Dear colleague,

In a model where dissolved aluminium is only $\mathrm{Al^{3+}}$ and $\mathrm{Al(OH)_4^-}$, an $\mathrm{AlOOH}$ film has its lowest solubility at a proton activity fixed by two equilibrium constants and the ratio of two activity coefficients. At that point the dissolved aluminate is three times as concentrated as the dissolved $\mathrm{Al^{3+}}$. The derivation below starts from the dissolution reactions and ends with a model rinse.

## Premises and conventions

1. The film has the composition $\mathrm{AlOOH}$ and is in equilibrium with the rinse at fixed temperature and pressure. Its activity $a_s$ does not depend on pH. I do not set $a_s=1$, so that the film may be less stable than a well-ordered crystal.
2. Dissolved aluminium consists of $\mathrm{Al^{3+}}$ and $\mathrm{Al(OH)_4^-}$. I relax this premise in a later section.
3. The activity of water is 1, and the activity coefficients $\gamma_+$ of $\mathrm{Al^{3+}}$ and $\gamma_-$ of $\mathrm{Al(OH)_4^-}$ are constant over the pH range considered.
4. The pH is set with a strong acid or a strong base whose other ions do not bind aluminium.

The proton activity is $h$, and $\mathrm{pH}=-\log_{10}h$. Concentrations are divided by 1 mol/L, so $c_+=[\mathrm{Al^{3+}}]$, $c_-=[\mathrm{Al(OH)_4^-}]$ and all constants below are pure numbers. The solubility $S$ is the total concentration of dissolved aluminium at equilibrium.

## From the reactions to the solubility

The film dissolves by two reactions:

$$\mathrm{AlOOH+3H^+\rightleftharpoons Al^{3+}+2H_2O},\qquad K_+=\frac{\gamma_+c_+}{a_s h^3},$$

$$\mathrm{AlOOH+2H_2O\rightleftharpoons Al(OH)_4^-+H^+},\qquad K_-=\frac{\gamma_-c_-\,h}{a_s}.$$

Solving each equilibrium condition for the concentration gives

$$c_+=A_3h^3,\quad A_3=\frac{K_+a_s}{\gamma_+},\qquad c_-=\frac{B}{h},\quad B=\frac{K_-a_s}{\gamma_-}.$$

The solubility is therefore

$$S(h)=A_3h^3+\frac{B}{h},\qquad A_3,B>0.$$

The first term grows with acidity and the second falls, so $S$ diverges both for $h\to\infty$ and for $h\to0$.

## The minimum

Differentiation gives

$$\frac{dS}{dh}=3A_3h^2-\frac{B}{h^2}.$$

Setting this to zero and multiplying by $h^2$ gives $3A_3h^4=B$, which has one positive root:

$$\boxed{h_*=\left(\frac{B}{3A_3}\right)^{1/4}}$$

To show that this is the lowest point over all $h>0$, write $h=t\,h_*$ with $t>0$. Since $B=3A_3h_*^4$,

$$S=A_3h_*^3\left(t^3+\frac{3}{t}\right).$$

At $t=1$ the bracket equals 4. The difference from that value factorises:

$$t^3+\frac3t-4=\frac{t^4-4t+3}{t}=\frac{(t-1)^2(t^2+2t+3)}{t}\ge 0.$$

Equality requires $t=1$, because $t^2+2t+3=(t+1)^2+2$ is positive. The stationary point is thus the unique global minimum, with

$$S_{\min}=4A_3h_*^3=4A_3^{1/4}\left(\frac B3\right)^{3/4}.$$

The two concentrations at the minimum follow from $B=3A_3h_*^4$:

$$c_-=\frac{B}{h_*}=3A_3h_*^3=3c_+.$$

Aluminate makes up three quarters of the dissolved aluminium there, and $\mathrm{Al^{3+}}$ one quarter.

On the pH scale the result reads

$$\mathrm{pH}_*=\frac14\left(\log_{10}A_3-\log_{10}B+\log_{10}3\right).$$

The two concentrations are equal at $h=(B/A_3)^{1/4}$. The solubility minimum therefore lies $\tfrac14\log_{10}3$ pH units above the crossing of the two concentration curves.

## What the film's stability does

The ratio of the constants is

$$\frac{B}{A_3}=\frac{K_-\gamma_+}{K_+\gamma_-},$$

from which $a_s$ has cancelled. A less stable film of the same composition has a larger $a_s$. This multiplies $S$ by the same factor at every pH and leaves $\mathrm{pH}_*$ where it was. The position of the minimum belongs to the solution reaction

$$\mathrm{Al^{3+}+4H_2O\rightleftharpoons Al(OH)_4^-+4H^+},$$

which is the second dissolution reaction minus the first and has the constant $K_-/K_+$.

## Why the factor is three

Use $u=\ln h$ as the variable. Since $c_+\propto e^{3u}$ and $c_-\propto e^{-u}$,

$$\frac{dS}{du}=3c_+-c_-.$$

The right-hand side is the net charge concentration carried by dissolved aluminium. It vanishes at the minimum, and the factor 3 is the charge of $\mathrm{Al^{3+}}$ divided by the magnitude of the charge of $\mathrm{Al(OH)_4^-}$.

This has a consequence for a rinse to which no further acid or base is added. Let $Q$ be the net negative charge concentration of the ions that came with the strong acid or base. At fixed volume $Q$ is constant, and electroneutrality requires

$$[\mathrm{H^+}]-[\mathrm{OH^-}]+3c_+-c_-=Q.$$

I take the activity coefficients of $\mathrm{H^+}$ and $\mathrm{OH^-}$ as constant too. Then $[\mathrm{H^+}]\propto h$ and $[\mathrm{OH^-}]\propto 1/h$, so the left side increases strictly with $h$ and the equation has one root.

Suppose the water is free of aluminium at first and has proton activity $h_0$, so that $Q=[\mathrm{H^+}]_0-[\mathrm{OH^-}]_0$.

- If $h_0=h_*$, the aluminium terms cancel at $h_*$. The root is $h_*$, and the saturated rinse has the pH it started with.
- If $h_0>h_*$, the left side exceeds $Q$ at $h_0$, where $3c_+-c_->0$. It is below $Q$ at $h_*$, where the aluminium terms vanish. The root lies between $h_*$ and $h_0$.
- If $h_0<h_*$, both inequalities reverse, and the root again lies between the two.

Saturation with the film thus moves the pH towards $\mathrm{pH}_*$ without passing it.

## If other hydrolysis products are present

Now relax premise 2 and admit $\mathrm{AlOH^{2+}}$, $\mathrm{Al(OH)_2^+}$ and neutral $\mathrm{Al(OH)_3}$, again with constant activity coefficients. Forming them from the film consumes two, one and zero protons respectively, so

$$S=A_3h^3+A_2h^2+A_1h+A_0+\frac Bh,$$

with non-negative $A_2,A_1,A_0$. The neutral species adds a constant: it raises $S_{\min}$ by $A_0$ and does not move the minimum. For the other two, the slope at the old position is

$$\left.\frac{dS}{du}\right|_{h_*}=2A_2h_*^2+A_1h_*\ge0,$$

while

$$\frac{d^2S}{du^2}=9A_3h^3+4A_2h^2+A_1h+\frac Bh>0.$$

The slope increases with $u$. If either added cation is present, the slope is positive at $h_*$, and its zero lies at smaller $h$. The added cations therefore move the minimum to a higher pH than the two-species formula gives.

## Shape of the curve

Return to two species and let $\Delta=\mathrm{pH}-\mathrm{pH}_*$. Then $t=10^{-\Delta}$, and dividing $S$ by $S_{\min}=4A_3h_*^3$ gives

$$\frac{S}{S_{\min}}=\frac{10^{-3\Delta}+3\cdot10^{\Delta}}{4}.$$

This ratio contains neither $A_3$ nor $B$. One pH unit below the minimum it equals 250, and one unit above it equals 7.50. At this distance from the minimum, the solubility is higher on the acid side than on the alkaline side.

## A model hot rinse

Consider a boehmite-like film in rinse water at 353 K. For this temperature I assume $\log_{10}A_3=$ 5 and $\log_{10}B=$ −13. These are parameters of a model film, and the values that follow are the model's. The minimum lies at

$$h_*=\left(\frac{B}{3A_3}\right)^{1/4},$$

which is 2.40 × 10⁻⁵, or pH 4.62. The concentrations there are:

| Quantity | Value in mol/L |
|---|---|
| $[\mathrm{Al^{3+}}]$ | 1.39 × 10⁻⁹ |
| $[\mathrm{Al(OH)_4^-}]$ | 4.16 × 10⁻⁹ |
| $S_{\min}$ | 5.55 × 10⁻⁹ |

Now let the rinse be held at pH 6 by adding acid or base as needed. The solubility becomes 1.00 × 10⁻⁷ mol/L, which is 18.0 times $S_{\min}$. Each litre of initially aluminium-free water brought to saturation at that pH removes 18.0 times as much aluminium from the film as a litre held at pH 4.62.

The pH is varied in the figure, which shows the solubility of the model film and its two contributions at 353 K, with $\log_{10}A_3=$ 5 and $\log_{10}B=$ −13 held fixed. The minimum of $S$ lies slightly to the alkaline side of the crossing of the two concentration curves. Away from it, $S$ follows the steep $\mathrm{Al^{3+}}$ line on the acid side and the gentler aluminate line on the alkaline side.

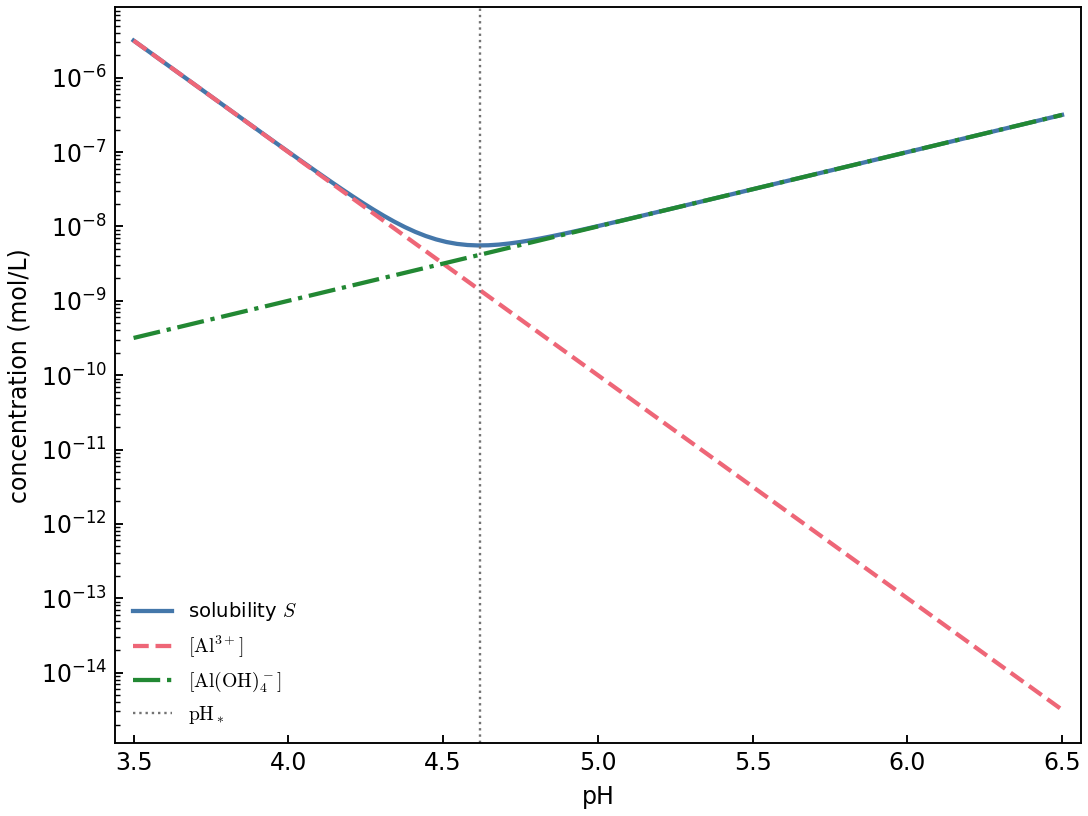

